# Fine structure of Li⁺ 1s2p ³P from the Breit–Pauli operators

## Problem

Take Li⁺ with a fixed, spinless point nucleus, $Z=$ 3, and electron $g$ factor 2. Use atomic units (length $a_0$, energy $E_h$, $\mu_0/4\pi=\alpha^2$), with $\alpha^2E_h/h=$ 350.4 GHz. Model the $M_L=1$ spatial function of 1s2p ³P by

$$\Psi=\frac{v(1)u(2)-u(1)v(2)}{\sqrt2},\qquad u=\sqrt{\frac{\kappa^3}{\pi}}\,e^{-\kappa r},\qquad v=\sqrt{\frac{\beta^5}{2\pi}}\,(x+iy)\,e^{-\beta r}.$$

The assumed exponents are $\kappa=$ 3 $a_0^{-1}$ and $\beta=$ 1 $a_0^{-1}$: hydrogenic 1s for charge $Z$, and 2p for charge $Z-1$.

1. Derive the spin-dependent operators of order $\alpha^2$.
2. Find the first-order shifts $E_J$ within the ³P term, omitting mixing with ¹P.
3. Give the level order and intervals, with and without the two-electron operators.

## Solution

### 1. Operators

Put $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $\mathbf n=\mathbf r_{12}/r_{12}$. To order $\alpha^2$, spin enters the Dirac–Coulomb–Breit Hamiltonian in two ways.

- Each electron has the Pauli spin–orbit term $\frac{\alpha^2}{2}\mathbf s_i\cdot(\nabla_iV\times\mathbf p_i)$, where the Coulomb energy $V$ has $\nabla_iV=Z\mathbf r_i/r_i^3-\mathbf r_{ij}/r_{ij}^3$.
- The Breit term is the instantaneous magnetic interaction of the two currents in Coulomb gauge. The moment $-\mathbf s_j$ produces the divergence-free potential $\mathbf A_j=-\alpha^2\,\mathbf s_j\times\mathbf r_{ij}/r_{ij}^3$ at electron $i$.

This potential couples to orbital motion through $\mathbf A_j\cdot\mathbf p_i=-\alpha^2\,\mathbf s_j\cdot(\mathbf r_{ij}\times\mathbf p_i)/r_{ij}^3$, for both ordered pairs. It couples to spin through $\mathbf s_1\cdot(\nabla_1\times\mathbf A_2)$, counted once. The curl integrates to $-\frac{8\pi}{3}\alpha^2\mathbf s_2$ over a ball centred on electron 2, which fixes the contact term. Collecting,

$$H_{so}=\frac{\alpha^2Z}{2}\sum_i\frac{\mathbf l_i\cdot\mathbf s_i}{r_i^3},\qquad H_{soo}=-\frac{\alpha^2}{2}\sum_{i\ne j}\frac{(\mathbf r_{ij}\times\mathbf p_i)\cdot(\mathbf s_i+2\mathbf s_j)}{r_{ij}^3},$$

$$H_{ss}=\alpha^2\left[\frac{\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)}{r_{12}^3}-\frac{8\pi}{3}\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12})\right].$$

The dipolar term is integrated over the directions of $\mathbf n$ first.

### 2. Shifts

**Angular reduction.** $\Psi$ vanishes at $\mathbf r_1=\mathbf r_2$, so the contact term drops out. Within the triplet, $\mathbf s_i\to\mathbf S/2$ in terms linear in spin. The dipolar numerator equals $\frac12[\mathbf S^2-3(\mathbf S\cdot\mathbf n)^2]$, with mean $-\frac12P_2(n_z)$ for $M_S=1$; $P_2$ is the Legendre polynomial.

$H_{so}$ and $H_{soo}$ couple orbital and spin tensors of rank 1, and $H_{ss}$ those of rank 2. For $L=S=1$ the Wigner–Eckart theorem gives

$$E_J=(C_{so}+C_{soo})X+C_{ss}(6X^2+3X-8),\qquad X=\langle\mathbf L\cdot\mathbf S\rangle=\tfrac12J(J+1)-2.$$

For $J=0,1,2$ the first factor is $-2,-1,1$ and the second is $10,-5,1$. Each $C$ is therefore an expectation value in the $J=2$ state with $M_L=M_S=1$:

$$C_{so}=\frac{\alpha^2Z}{4}\langle r^{-3}\rangle_v,\qquad C_{soo}=-\frac{3\alpha^2}{2}\langle O\rangle,\qquad C_{ss}=-\frac{\alpha^2}{2}\left\langle\frac{P_2(n_z)}{r_{12}^3}\right\rangle,$$

with $O=(\mathbf r_{12}\times\mathbf p_1)_z/r_{12}^3$ and $\langle r^{-3}\rangle_v=\beta^3/3$.

**Direct part of $O$.** By Gauss's law the density $u^2$ has the field $q(r)\,\mathbf r/r^3$, where

$$q=1-e^{-2\kappa r}(1+2\kappa r+2\kappa^2r^2).$$

Put $\gamma=\kappa+\beta$. With electron 1 in $v$, and $l_zv=v$, the element is

$$D=\int|v|^2\frac{q}{r^3}\,d^3r=\frac{4\beta^5}{3}\int_0^\infty r\,e^{-2\beta r}q\,dr=\frac{\kappa^3\beta^3(\kappa+4\beta)}{3\gamma^4}.$$

With electron 1 in the real orbital $u$ the element has no real part, and so vanishes, $O$ being Hermitian.

**Exchange part of $O$.** Let $\Phi$ be the Coulomb potential of $w=uv$. Integrate by parts, using $\nabla u\times\nabla v=-i\kappa(u/r)\,\mathbf l\,v$:

$$T=\langle u(1)v(2)|O|v(1)u(2)\rangle=i\int(\nabla\Phi^*\times u\nabla v)_z\,d^3r=-\kappa\int\Phi^*\frac wr\,d^3r.$$

With kernel $e^{-i\mathbf k\cdot\mathbf r}$, $k_+=k_x+ik_y$ and $N^2=\kappa^3\beta^5/(2\pi^2)$, the Fourier transforms are

$$\tilde w=-\frac{32\pi i\gamma Nk_+}{(\gamma^2+k^2)^3},\qquad\widetilde{w/r}=-\frac{8\pi iNk_+}{(\gamma^2+k^2)^2},\qquad\tilde\Phi=\frac{4\pi\tilde w}{k^2}.$$

Parseval's theorem gives

$$T=-\frac{1024\pi}{3}\kappa\gamma N^2\int_0^\infty\frac{k^2\,dk}{(\gamma^2+k^2)^5}=-\frac{10\,\kappa^4\beta^5}{3\gamma^6},$$

and $\langle O\rangle=D/2-T$.

**Spin–spin integral.** Write $P_2(\cos\theta)/r^3=\frac12(\partial_z^2-\frac13\nabla^2)(1/r)$. Applied to the potential of $u^2$, this derivative gives $P_2(\cos\theta)\,(q/r^3-4\pi u^2/3)$. The mean of $P_2$ with weight $\sin^2\theta$ is $-1/5$, so the direct integral is

$$-\frac D5+\frac{4\pi}{15}\int|w|^2\,d^3r.$$

The transform of $P_2/r^3$ is $-\frac{4\pi}{3}P_2(k_z/k)$, and $|\tilde w|^2$ also has angular weight $\sin^2\theta_k$. The exchange integral is thus $\frac{4\pi}{15}\int|w|^2d^3r$. Direct minus exchange leaves $-D/5$. Hence

$$\boxed{C_{so}=\frac{\alpha^2Z\beta^3}{12},\qquad C_{soo}=-\frac{3\alpha^2}{4}(D-2T),\qquad C_{ss}=\frac{\alpha^2D}{10}.}$$

### 3. Numbers

The assumed exponents give $D=$ 0.246 $a_0^{-3}$ and $T=$ −0.0659 $a_0^{-3}$. Multiplying the boxed expressions by $E_ha_0^3$ restores energy units:

- $C_{so}=$ 0.250 $\alpha^2E_h$, or $C_{so}/h=$ 87.6 GHz.
- $C_{soo}=$ −0.283 $\alpha^2E_h$, or $C_{soo}/h=$ −99.3 GHz.
- $C_{ss}=$ 0.0246 $\alpha^2E_h$, or $C_{ss}/h=$ 8.62 GHz.

| Operators included | $E_0/h$ (GHz) | $E_1/h$ (GHz) | $E_2/h$ (GHz) |
|---|---|---|---|
| $H_{so}$ | -175.2 | -87.6 | 87.6 |
| $H_{so}+H_{soo}$ | 23.4 | 11.7 | -11.7 |
| $H_{so}+H_{soo}+H_{ss}$ | 109.7 | -31.4 | -3.1 |

The nuclear term alone gives $E_0<E_1<E_2$, with intervals of 87.6 GHz and 175 GHz, in the Landé ratio 1:2. Adding $H_{soo}$ makes $C=C_{so}+C_{soo}$ negative, which inverts the triplet and keeps the ratio. The rank-2 term $H_{ss}$ breaks the ratio and puts $J=1$ below $J=2$.

Li⁺ lies between a fully inverted triplet at $Z=2$ and the normal order $E_0<E_1<E_2$ at large $Z$, where the nuclear term dominates. The curves are the shifts $E_J$ from all three operators in units of $C_{so}$, with $Z$ varied continuously, $\kappa=Z$ and $\beta=(Z-1)/2$, and mixing with ¹P still omitted. At $Z=$ 3 the $J=1$ level has already crossed below $J=2$, while $J=0$ is still the highest.

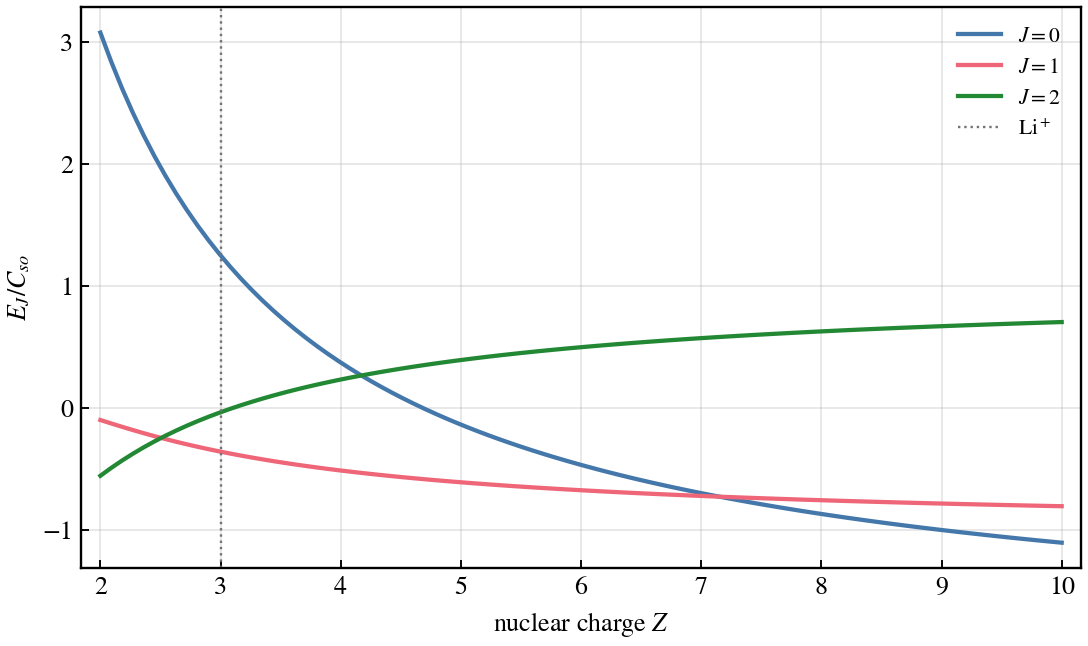

The model's order is $E_1<E_2<E_0$, with

- $(E_2-E_1)/h=(2C+6C_{ss})/h=$ 28.3 GHz,
- $(E_0-E_2)/h=(9C_{ss}-3C)/h=$ 113 GHz.